# Root counting and normalisation with a frequency-dependent Casida kernel

The first calculation of strengths in these notes is **wrong**. In it I normalise the Casida vector to one at each root of a frequency-dependent matrix, and I obtain twice the available strength. The repair is to take the normalisation from the residue of the response function.

## Model and conventions

I take two electrons in a spin singlet, moving in one dimension, as a model of a gate-defined well in a semiconductor wire. In oscillator units, with $\hbar$, the effective mass and the well frequency $\omega_0$ equal to one,

$$
H=\sum_{i=1}^{2}\left(-\tfrac12\partial_i^2+\tfrac12x_i^2+\gamma x_i^4\right)+\lambda\,\delta(x_1-x_2),
$$

with $\gamma\ge0$ and $\lambda>0$. The assumed parameters are $\gamma$ = 0.01, $\lambda$ = 0.2 and $\hbar\omega_0$ = 5 meV, so every number below belongs to this model. I keep excitation energies to first order in $\gamma$ and $\lambda$, and strengths to zeroth order at fixed ratio $\gamma/\lambda$.

The probe is $Q=x_1^2+x_2^2$. Adding $\epsilon(t)Q$ to $H$ changes $\langle Q\rangle$ by $\chi\epsilon$ at each frequency. With $s=\omega^2$, and $\omega$ real and away from the poles,

$$
\chi(s)=\sum_n\frac{2\sigma_n}{s-\omega_n^2},\qquad
\sigma_n=\omega_n\,|\langle\Psi_n|Q|\Psi_0\rangle|^2 . \tag{1}
$$

I call $\sigma_n$ the strength of line $n$.

For a closed shell with real orbitals I keep $N$ spatial particle-hole pairs $q$, with Kohn–Sham gaps $\nu_q>0$ and orbital products $\rho_q(x)$. In this space the Kohn–Sham response $\chi_0$ is diagonal, with entries $4\nu_q/(s-\nu_q^2)$. Let $K_{qq'}(s)$ be the matrix element of the Hartree-exchange-correlation kernel between $\rho_q$ and $\rho_{q'}$, taken real and symmetric. The Dyson equation makes the inverse of the interacting response equal to $\chi_0^{-1}-K$. Contracting the response with the probe gives

$$
\chi(s)=2\,u^\dagger\,[s-\Omega(s)]^{-1}u, \tag{2}
$$

$$
\Omega_{qq'}(s)=\nu_q^2\delta_{qq'}+4\sqrt{\nu_q\nu_{q'}}\,K_{qq'}(s),\qquad
u_q=\sqrt{2\nu_q}\int\rho_q\,x^2\,dx .
$$

The lowest oscillator orbitals are

$$
\varphi_0=\pi^{-1/4}e^{-x^2/2},\qquad
\varphi_1=\sqrt2\,x\,\varphi_0,\qquad
\varphi_2=\frac{2x^2-1}{\sqrt2}\,\varphi_0 .
$$

Since $x^2\varphi_0=\varphi_0/2+\varphi_2/\sqrt2$, the probe reaches one pair at zeroth order, namely $0\to2$ with gap 2. I keep that pair, so $N=1$ and $u^2=2\cdot2\cdot\tfrac12=2$.

## A kernel with a pole

The unperturbed ground state is $\Phi_0=\varphi_0(x_1)\varphi_0(x_2)$. Two singlets lie two quanta above it, a single and a double excitation:

$$
\Phi_S=\frac{\varphi_0(x_1)\varphi_2(x_2)+\varphi_2(x_1)\varphi_0(x_2)}{\sqrt2},\qquad
\Phi_D=\varphi_1(x_1)\varphi_1(x_2).
$$

The expectation values of $x^4$ in $\varphi_0,\varphi_1,\varphi_2$ are $3/4$, $15/4$ and $39/4$. With $g=\lambda/\sqrt{2\pi}$, the contact integrals are

$$
\lambda\!\int\!\varphi_0^4=g,\quad
\lambda\!\int\!\varphi_0^2\varphi_2^2=\frac{3g}{8},\quad
\lambda\!\int\!\varphi_1^4=\frac{3g}{4},\quad
\lambda\!\int\!\varphi_0\varphi_2\varphi_1^2=\frac{g}{4\sqrt2}.
$$

After subtracting the ground-state energy, first-order degenerate perturbation theory in the basis $(\Phi_S,\Phi_D)$ gives

$$
h=\begin{pmatrix}\omega_S&V\\V&\omega_D\end{pmatrix},\qquad
\omega_S=2+9\gamma-\frac g4,\quad
\omega_D=2+6\gamma-\frac g4,\quad
V=\frac g4 . \tag{3}
$$

The Casida equation is an equation for squared frequencies, so I square this matrix:

$$
h^2=\begin{pmatrix}a&c\\c&d\end{pmatrix},\qquad
a=\omega_S^2+V^2,\quad d=\omega_D^2+V^2,\quad c=V(\omega_S+\omega_D).
$$

Eliminating the double-excitation component from the eigenvalue problem of $h^2$ leaves

$$
\Omega(s)=a+\frac{c^2}{s-d}. \tag{4}
$$

I adopt (4) as the Casida matrix of the model, which defines its kernel as $K=(\Omega-\nu^2)/4\nu$.

The constant $a$ agrees with adiabatic exchange to first order. For two electrons in one orbital, exchange cancels half the Hartree term, so the Hartree-exchange potential is $\lambda\varphi_0^2$ and the kernel is $(\lambda/2)\delta(x-x')$. These give $\nu=2+9\gamma-5g/8$ and $K=3g/16$. Then $\nu^2+4\nu K$ and $a$ both expand to $4+36\gamma-g$.

## The attempt (wrong)

**Step 1.** I solve $\Omega(s)F=sF$. Multiplying by $s-d$ turns it into

$$
P(s)\equiv(s-a)(s-d)-c^2=0 .
$$

**Step 2.** $P$ is the characteristic polynomial of $h^2$, so its roots are $s_\pm=\omega_\pm^2$, with

$$
\omega_\pm=\frac{\omega_S+\omega_D\pm W}{2},\qquad
W=\sqrt{\Delta^2+\frac{g^2}{4}},\qquad
\Delta=\omega_S-\omega_D=3\gamma .
$$

The two lines lie at 10.15 meV and 10.40 meV.

**Step 3.** At each root $\Omega(s_\pm)$ is a real symmetric matrix, so I normalise its eigenvector by $F_\pm^\dagger F_\pm=1$. With one pair, this means $F_\pm=1$.

**Step 4.** I evaluate the strengths from $\sigma_\pm=|u^\dagger F_\pm|^2$ and find

$$
\sigma_-^{\rm wrong}=\sigma_+^{\rm wrong}=2,\qquad
\sigma_-^{\rm wrong}+\sigma_+^{\rm wrong}=4\qquad\textbf{(wrong)}.
$$

## The symptom

**The sum rule is exceeded.** All potential terms in $H$ commute with $Q$, so the kinetic term fixes the energy-weighted sum rule:

$$
\sum_n\sigma_n=\tfrac12\langle[Q,[H,Q]]\rangle
=\tfrac12\sum_i\langle(2x_i)^2\rangle=2\langle Q\rangle .
$$

At zeroth order $\langle Q\rangle=1$, and the sum is 2. Every $\sigma_n$ is non-negative, so no omitted line can cancel the excess in my total of 4. Nor can higher orders in the perturbation account for it, because the excess stays at 2 when I scale $\gamma$ and $\lambda$ to zero together.

**A dark state stays bright.** Let $\lambda\to0$ at fixed $\gamma>0$. Then $V\to0$, and the lower state becomes the pure double excitation. A one-body operator cannot change both orbitals, so its strength must tend to zero. My attempt gives it strength 2 for every positive $\lambda$, however small.

**The response disagrees with itself.** Setting $s=0$ directly in (2) gives $\chi(0)=-2u^2/\Omega(0)$ = −0.934. Putting my roots and strengths into (1) gives −1.90. Both values come from the same kernel, so the fault lies in the passage from (2) to the strengths.

## The faulty line

The fault is Step 3, $F^\dagger F=1$. The equation $\Omega(s_n)F=s_nF$ is homogeneous and leaves the length of $F$ open. Step 4 fixes that length: comparison of (1) with (2) shows that $\sigma_n=|u^\dagger F_n|^2$ holds for every $u$ when $F_nF_n^\dagger$ is the residue of $[s-\Omega(s)]^{-1}$ at $s_n$.

For a constant matrix, the spectral theorem makes that residue the projector on a unit eigenvector. By freezing $\Omega$ at the root I borrowed this result and dropped the change of $\Omega$ as $s$ passes through the root. That change is of first order in $s-s_n$, the same order as the term I kept.

## The mended derivation

### The residue

Suppose $\Omega(s)$ is real, symmetric and smooth near a root $s_n$. Let $\mu(s)$ be the eigenvalue with $\mu(s_n)=s_n$, assumed non-degenerate, and let $e(s)$ be its unit eigenvector. The singular part of the inverse is $ee^\dagger/[s-\mu(s)]$.

A prime denotes $d/ds=d/d(\omega^2)$, and $e_n=e(s_n)$. The Hellmann–Feynman theorem gives $\mu'=e^\dagger\Omega'e$, hence

$$
s-\mu(s)=\left[1-e_n^\dagger\Omega'(s_n)e_n\right](s-s_n)+O\big((s-s_n)^2\big).
$$

If the bracket is positive, the pole is simple and its residue is $Z_ne_ne_n^\dagger$, where

$$
Z_n=\frac{1}{1-e_n^\dagger\Omega'(s_n)e_n}.
$$

Writing the residue as $F_nF_n^\dagger$ requires $F_n=\sqrt{Z_n}\,e_n$. The line that replaces Step 3 is therefore

$$
\boxed{\,F_n^\dagger\left[1-\frac{d\Omega}{d(\omega^2)}\right]_{\omega=\omega_n}F_n=1\,} \tag{5}
$$

It follows that $F_n^\dagger F_n=Z_n$, which is below one when $e_n^\dagger\Omega'e_n$ is negative. For an adiabatic kernel $\Omega'=0$, and unit normalisation is recovered.

### Counting the roots

An adiabatic $\Omega$ is a constant symmetric $N\times N$ matrix. It has $N$ real eigenvalues, counted with multiplicity. If it is positive definite, there are as many positive frequencies as particle-hole pairs.

Now I add $M$ poles of the type in (4):

$$
\Omega(s)=\Omega_\infty+C\,(s-\Lambda)^{-1}C^\dagger .
$$

Here $\Omega_\infty$ is constant, real and symmetric, $C$ is a real $N\times M$ matrix, and $\Lambda$ is diagonal and holds the pole positions. I define the constant symmetric matrix

$$
L=\begin{pmatrix}\Omega_\infty&C\\C^\dagger&\Lambda\end{pmatrix}.
$$

The Schur complement formula gives

$$
\det(s-L)=\det(s-\Lambda)\,\det[s-\Omega(s)] .
$$

Provided no eigenvalue of $L$ coincides with a pole position, the Casida equation has $N+M$ roots, counted with multiplicity. They are all positive if $\Lambda$ and $\Omega(0)$ are positive definite, since $L$ is then positive definite too.

My model has $N=M=1$ and $L=h^2$. It meets these conditions, because $P(d)=-c^2\ne0$, $d>0$ and $\Omega(0)=(\det h)^2/d>0$ at the assumed parameters. The two roots of Step 2 therefore stand.

### What the length of $F$ means

Let $(F_n,G_n)$ be a normalised eigenvector of $L$. The lower block of its eigenvalue equation gives $G_n=(s_n-\Lambda)^{-1}C^\dagger F_n$. Since $\Omega'=-C(s-\Lambda)^{-2}C^\dagger$,

$$
-F_n^\dagger\Omega'(s_n)F_n=G_n^\dagger G_n\ge0 .
$$

Condition (5) thus reads $F_n^\dagger F_n+G_n^\dagger G_n=1$. The quantity $Z_n=F_n^\dagger F_n$ is the weight of the eigenvector in the particle-hole block, that is, its single-excitation weight. It is below one whenever $C^\dagger F_n\ne0$.

The upper block of the completeness relation for $L$ is $\sum_nF_nF_n^\dagger=1$, the $N\times N$ identity. Taking its trace, and separately contracting it with $u$, I get

$$
\sum_{n=1}^{N+M}Z_n=N,\qquad
\sum_{n=1}^{N+M}\sigma_n=u^\dagger u . \tag{6}
$$

The poles add roots and redistribute a fixed total strength. Unit normalisation raises the first sum to $N+M$, and the second by $\sum_n(1-Z_n)\,|u^\dagger e_n|^2$.

### The two lines of the well

From (4), $\Omega'=-c^2/(s-d)^2$. At a root $c^2=(s_\pm-a)(s_\pm-d)$, and the roots obey $s_++s_-=a+d$. Therefore

$$
Z_\pm=\left[1+\frac{c^2}{(s_\pm-d)^2}\right]^{-1}=\frac{s_\pm-d}{s_\pm-s_\mp}.
$$

Inserting $a-d=\Delta(\omega_S+\omega_D)$ and $s_+-s_-=W(\omega_S+\omega_D)$ gives

$$
Z_\pm=\frac12\left(1\pm\frac{\Delta}{W}\right),\qquad
\sigma_\pm=2Z_\pm=1\pm\frac{3\gamma}{\sqrt{9\gamma^2+g^2/4}} . \tag{7}
$$

The wavefunctions give the same result. The matrices $h$ and $h^2$ share their eigenvectors, so $Z_\pm=|\langle\Phi_S|\Psi_\pm\rangle|^2$ at zeroth order. With $\langle\Phi_S|Q|\Phi_0\rangle=1$ and $\langle\Phi_D|Q|\Phi_0\rangle=0$, the definition in (1) gives $\omega_\pm Z_\pm$, which is $2Z_\pm$ at that order.

All three symptoms disappear. The strengths add to 2. For $g\to0$ at fixed $\gamma>0$, the weight $Z_-$ vanishes as $(g/12\gamma)^2$. Finally, $Z_+/s_++Z_-/s_-=1/\Omega(0)$, so the pole sum reproduces the static response.

Compared with the wrong strength of 2 for each line, the mended strengths (7) share a total of 2 between them, as the plot against $\gamma$ at fixed $\lambda$ = 0.2 shows. They are equal at $\gamma=0$, and at the marked value $\gamma$ = 0.01 they are $\sigma_+$ = 1.60 and $\sigma_-$ = 0.399. As $\gamma$ grows, the upper line takes nearly all the strength and the lower line goes dark, a change that unit normalisation misses entirely.

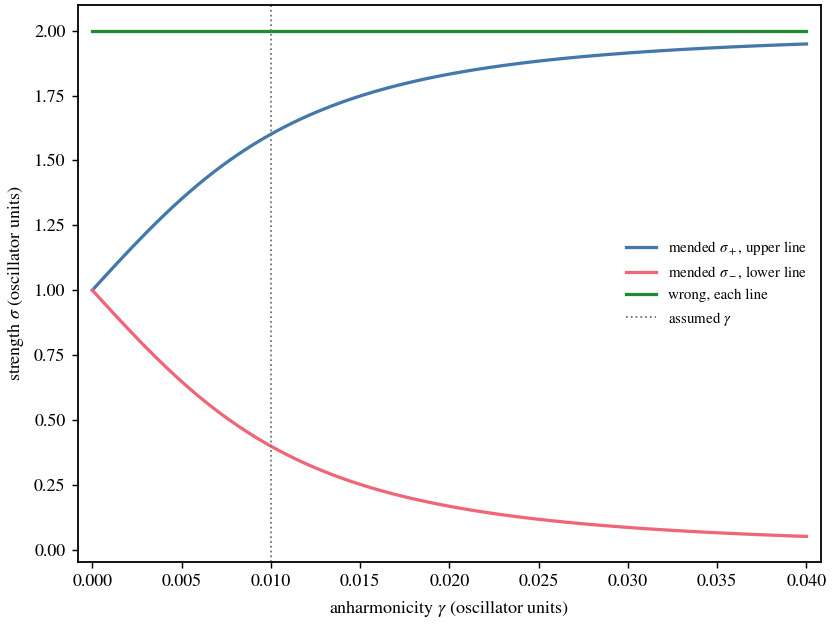

## The size of the error

At the assumed parameters, $V$ = 0.0997 meV and $\Delta$ = 0.150 meV. Equation (7) then gives:

| Line | Energy (meV) | Weight $Z$ | Mended strength | Wrong strength | Wrong / mended |
|---|---|---|---|---|---|
| Lower | 10.15 | 0.199 | 0.399 | 2 | 5.01 |
| Upper | 10.40 | 0.801 | 1.60 | 2 | 1.25 |
| Both | | 1 | 2 | 4 | 2 |

The total is too large by a factor of 2 for any $\gamma\ge0$ and $\lambda>0$ in this model. Each line is too large by $1/Z_\pm$, which depends on the ratio $\gamma/g$. Keeping $\lambda$ fixed and taking further assumed values of $\gamma$, I find:

| $\gamma$ | $Z_-$ | Factor on lower line | Factor on upper line |
|---|---|---|---|
| 0 | 1/2 | 2 | 2 |
| 0.005 | 0.324 | 3.09 | 1.48 |
| 0.01 | 0.199 | 5.01 | 1.25 |
| 0.02 | 0.0836 | 12.0 | 1.09 |

Halving both wrong strengths would restore the sum rule, and at $\gamma=0$ it would give the right lines. For $\gamma>0$ it would leave their ratio at one, whereas at $\gamma$ = 0.01 the mended ratio $\sigma_+/\sigma_-$ is 4.01.

The error in the whole response function also has a closed form. The attempt amounts to $\chi^{\rm wrong}=2u^2P'/P$ with $P'=2s-a-d$, while (2) and (4) give $\chi=2u^2(s-d)/P$. Their difference is

$$
\chi^{\rm wrong}(s)-\chi(s)=2u^2\,\frac{s-a}{P(s)}
=2u^2\left[(s-h^2)^{-1}\right]_{DD}.
$$

At $s=0$ the ratio $\chi^{\rm wrong}/\chi$ is $1+a/d$ = 2.03. At every frequency, the excess equals the response of a second probe that couples to $\Phi_D$ with the full amplitude $u$. By normalising $F$ to one at both roots, I gave the double excitation as much strength of its own as the single excitation has, although its matrix element of $Q$ with $\Phi_0$ is zero.